# An electron leaves a raised site

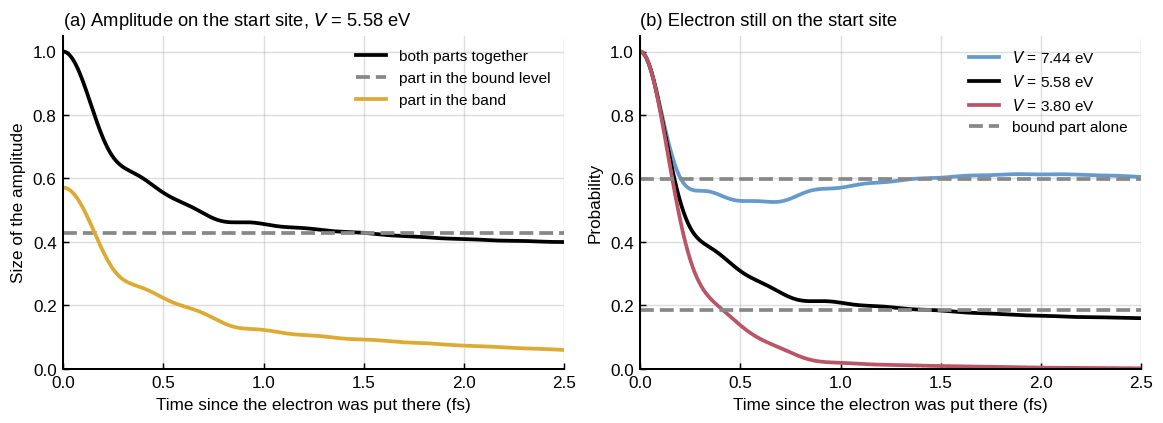

An electron is placed on one site of a model cubic lattice, with one orbital per site and no vibrations or other electrons. This site's energy is a height $V$ above that of all the others. For $V = 5.58$ eV, one bound level lies just above the band of travelling states, and the electron starts partly in each.

Follow the black curve in (b) until it passes below the lower dashed line. If the electron could be followed for very much longer, what would the probability of finding it on the start site do?

**A.** Fall to zero, like the red curve.  
**B.** Return to the lower dashed line in (b) and settle there.  
**C.** Settle at the height of the dashed line in (a).  
**D.** Stay at its value at 2.5 fs.

**Answer: B.** The band part travels away through the lattice, so the yellow curve in (a) dies out. The bound part keeps its size and only its phase turns. Until the yellow curve is gone, the two amplitudes interfere. At 2.5 fs their sizes are about 0.43 and 0.06, so together they could give anything from 0.37 to 0.49, depending on phase. The black curve in (a) lies in the lower half of that range: the parts partly cancel.

**Why not A?** At $V = 3.80$ eV the site is not raised enough to form a bound level, so the whole electron can leave. At 5.58 eV the bound part has no band state at its own energy to escape into.

**Why not C?** That height is the probability that the electron is caught in the bound level. But this level also spreads over neighbouring sites, and only the same fraction of it sits on the start site. Multiply the height by itself and you land on the lower dashed line in (b).

**Why not D?** The shortfall at 2.5 fs comes from cancellation, not from loss out of the bound level. It cannot outlast the band part that causes it.

A run of the calculation behind this needed 0.22 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
